\section*{What activation energy should I expect for regrowth of heavily arsenic-doped silicon?}

\textbf{Question.} I have an amorphous silicon layer with 5 × 10¹⁹ cm$^{-3}$ of arsenic that regrows by solid-phase epitaxy between 500 and 625 $^\circ$C. I model the growth as carried by interface defects that are either neutral or negatively charged. If I plot the logarithm of the growth rate against $1/k_BT$, what slope does the model predict, and why should half the band gap appear in it?

\subsection*{Answer}

The slope is the activation energy of the neutral path plus a correction weighted by the share of growth that the charged defects carry. The half gap enters because the donors fix the electron density, while the Fermi level measured from midgap depends on the ratio of that density to $n_i$.

\subsubsection*{Premises and conventions}

Let $\beta=1/k_BT$, let $v$ be the growth rate, and define the apparent activation energy as the local slope
\begin{equation}
E_{\rm app}=-\frac{d\ln v}{d\beta}. \label{def}
\end{equation}
The model rests on these premises.
\begin{enumerate}
\item Growth proceeds in parallel through neutral and singly negative defects, and each contribution is proportional to the concentration of its defect, $c_0$ or $c_-$. Both kinds have the same migration barrier, so their rates per defect have a temperature-independent ratio $r$.
\item Arsenic acts through the Fermi level $E_F$ alone. Forming a neutral defect exchanges no electron with the crystal, so $c_0$ does not depend on $E_F$. The neutral path therefore has the rate $v_0=A\,e^{-\beta E_0}$ with constant $A$ and $E_0$.
\item The defects are in electronic equilibrium with the crystal, and the bands are flat up to the interface.
\item The donors, of density $N$, are fully ionised, and the defects are too dilute to affect charge neutrality.
\item Carriers obey Boltzmann statistics. The effective densities of states of the two bands are equal, $N_c=N_v=n_*$, which puts the intrinsic level $E_i$ at midgap.
\item The gap $E_g$, the density $n_*$ and the defect level above midgap, $D=E_m-E_i$, do not vary with temperature.
\end{enumerate}

\subsubsection*{Step 1: the charged share of growth}

Let a defect have energy $\varepsilon_0$ and degeneracy $Z_0$ when neutral, and $\varepsilon_-$ and $Z_-$ when it holds one more electron. The grand-canonical weights of the two states are $Z_0e^{-\beta\varepsilon_0}$ and $Z_-e^{-\beta(\varepsilon_--E_F)}$. With the level $E_m=\varepsilon_--\varepsilon_0$ and $g=Z_-/Z_0$, their ratio is
\begin{equation}
\frac{c_-}{c_0}=g\,e^{\beta(E_F-E_m)}. \label{occupation}
\end{equation}
The charged path is faster than the neutral one by the factor $R=r\,c_-/c_0$. Writing $s=rg$ gives
\begin{equation}
v=A\,e^{-\beta E_0}(1+R),\qquad R=s\,e^{\beta(E_F-E_i)}e^{-\beta D}. \label{rate}
\end{equation}
The fraction of growth carried by charged defects is
\begin{equation}
f=\frac{R}{1+R}. \label{fraction}
\end{equation}

\subsubsection*{Step 2: the Fermi level}

Boltzmann statistics give $n=n_ie^{\beta(E_F-E_i)}$ and $p=n_ie^{-\beta(E_F-E_i)}$, with
\begin{equation}
n_i=n_*e^{-\beta E_g/2}. \label{ni}
\end{equation}
Charge neutrality, $n-p=N$, then reads $2n_i\sinh[\beta(E_F-E_i)]=N$, so
\begin{equation}
\beta(E_F-E_i)=\operatorname{arsinh}\frac{N}{2n_i}. \label{fermi}
\end{equation}

\subsubsection*{Step 3: the slope}

Taking the logarithm of $v$ in \eqref{rate} and differentiating gives
\begin{equation}
E_{\rm app}=E_0-\frac{1}{1+R}\frac{dR}{d\beta}
=E_0-f\,\frac{d\ln R}{d\beta}. \label{chain}
\end{equation}
From \eqref{rate} and \eqref{fermi}, $\ln R=\ln s+\operatorname{arsinh}y-\beta D$ with $y=N/2n_i$. By \eqref{ni}, $dy/d\beta=yE_g/2$. Since the derivative of $\operatorname{arsinh}y$ is $1/\sqrt{1+y^2}$,
\begin{equation}
\frac{d\ln R}{d\beta}=\frac{E_g}{2}\frac{y}{\sqrt{1+y^2}}-D .
\end{equation}
Inserting this into \eqref{chain} yields
\begin{equation}
E_{\rm app}=E_0+f\left[D-\frac{E_g}{2}\,\frac{N}{\sqrt{N^2+4n_i^2}}\right]. \label{general}
\end{equation}
For $N\gg n_i$ the last factor tends to 1, and
\begin{equation}
\boxed{E_{\rm app}=E_0+f\left(D-\frac{E_g}{2}\right)} \label{result}
\end{equation}
In the same limit $e^{\beta(E_F-E_i)}=N/n_i$, so the ratio needed for $f$ is
\begin{equation}
R=s\,\frac{N}{n_*}\,e^{-\beta W},\qquad W=D-\frac{E_g}{2}=E_m-E_c, \label{ratio}
\end{equation}
where $E_c$ is the conduction-band edge.

\subsubsection*{Reading the result}

For $N=0$, equation \eqref{general} gives $E_0+fD$: charging a defect costs the energy from midgap up to its level. For $N\gg n_i$ the electron comes from a population of fixed density at the conduction edge, and the cost becomes $E_m-E_c$. This is negative for a level below that edge, so charged defects then lower the slope.

The fraction $f$ itself changes with temperature. Differentiating \eqref{result} with \eqref{ratio} gives
\begin{equation}
\frac{dE_{\rm app}}{d\beta}=-W^2f(1-f). \label{curvature}
\end{equation}
For $W\neq0$ the Arrhenius plot is therefore curved, and $E_{\rm app}$ rises with temperature. A line through two points has as its slope the average of $E_{\rm app}$ over the interval of $\beta$ between them.

\subsubsection*{Relaxing two premises}

\textbf{Temperature-dependent parameters.} Let $n_*\propto T^{3/2}$ and let $W$ depend on $T$. Then $\ln R$ contains $-\tfrac32\ln T-\beta W(T)$. With $d\ln T/d\beta=-k_BT$ and $\beta\,dW/d\beta=-T\,dW/dT$, equation \eqref{chain} becomes
\begin{equation}
E_{\rm app}=E_0+f\left[W-T\frac{dW}{dT}-\frac32k_BT\right]. \label{drift}
\end{equation}
The boxed result omits the last two terms.

\textbf{Fermi--Dirac statistics.} Keep $N_c$ constant, drop the holes, and take a parabolic conduction band. Neutrality is then
\begin{equation}
\frac{N}{N_c}=F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}},\qquad \eta=\beta(E_F-E_c). \label{fd}
\end{equation}
This fixes $\eta$ independently of temperature. Equation \eqref{occupation} now gives $R=s\,e^{\eta}e^{-\beta W}$, whose exponent is the one in \eqref{ratio}. Equation \eqref{result} thus keeps its form, and $f$ takes a new value because $e^\eta$ replaces $N/N_c$.

\subsubsection*{Numerical illustration}

Take $N=$ 5 × 10¹⁹ cm$^{-3}$ and the compiled silicon gap $E_g=$ 1.12 eV (300 K, Wing 2021), held at that value throughout. The remaining parameters are assumed: $E_0=$ 2.7 eV, $D=$ 0.4 eV, $s=$ 0.5 and $n_*=$ 10²⁰ cm$^{-3}$. The results are therefore the model's.

The defect level lies 0.16 eV below the conduction edge. At 625 $^\circ$C the ratio $N/n_i$ is 694. It is larger at lower temperatures by \eqref{ni}, so the limit $N\gg n_i$ applies over the whole interval.

Step 3, the slope, is illustrated by plotting \eqref{general} against the donor density $N$ at 500 and 625 $^\circ$C, with $E_0$, $E_g$, $D$, $s$ and $n_*$ fixed at the values above. At the lightest doping shown, $E_{\rm app}$ stays close to $E_0$; with more donors it falls towards $E_0+W$ as the charged defects take over the growth. At the density in the question it is still between these two values, and it is lower at the lower temperature.

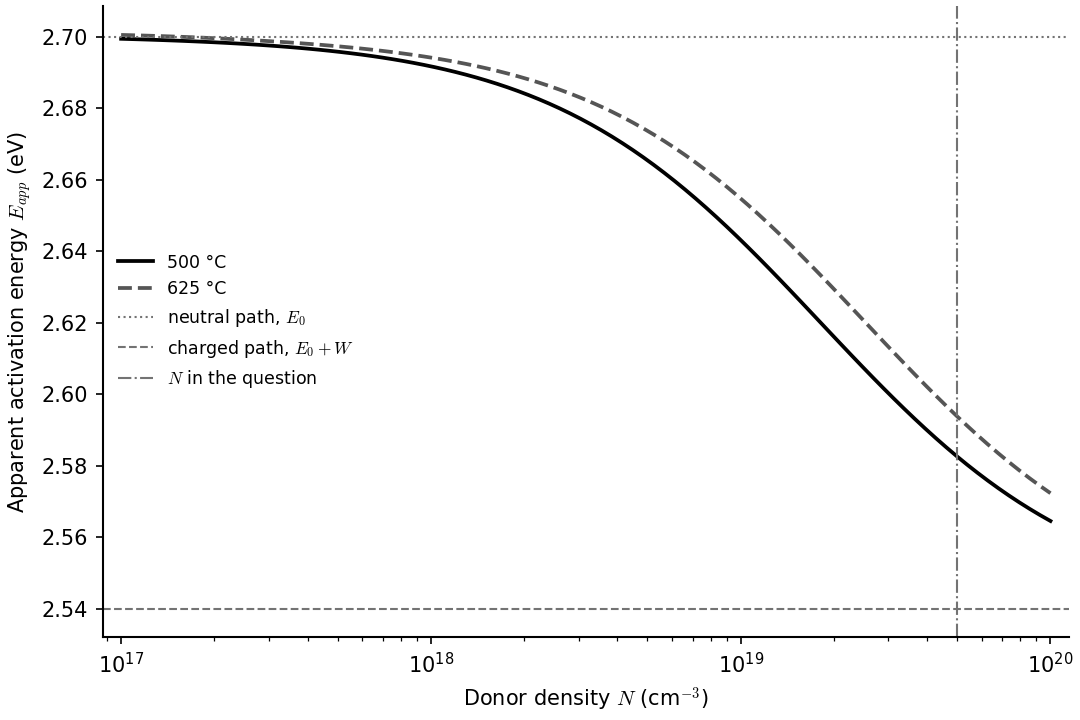

The midpoint of the interval in $\beta$ corresponds to $T=$ 831.0 K. There \eqref{ratio} gives $R=$ 2.34, hence $f=$ 0.700, and
\begin{equation}
E_{\rm app}=E_0+fW=2.588\ \mathrm{eV},
\end{equation}
which is 0.112 eV below the neutral value. Between 500 and 625 $^\circ$C, $f$ falls from 0.734 to 0.664. The line through the two end points, with $E_F$ taken from the full neutrality condition \eqref{fermi}, has the slope 2.588 eV.

The two relaxed premises can be checked at the same midpoint:
\begin{itemize}
\item With Fermi--Dirac statistics and $N_c=n_*$, equation \eqref{fd} gives $\eta=$ −0.518. Then $f=$ 0.736 and $E_{\rm app}=$ 2.582 eV.
\item If $n_*$ grows as $T^{3/2}$ and has its assumed value at the midpoint, \eqref{drift} lowers the Boltzmann result by a further 0.0752 eV. This is more than half of the shift $fW$ in magnitude, so a fit that extracts $D$ from the slope should retain this term.
\end{itemize}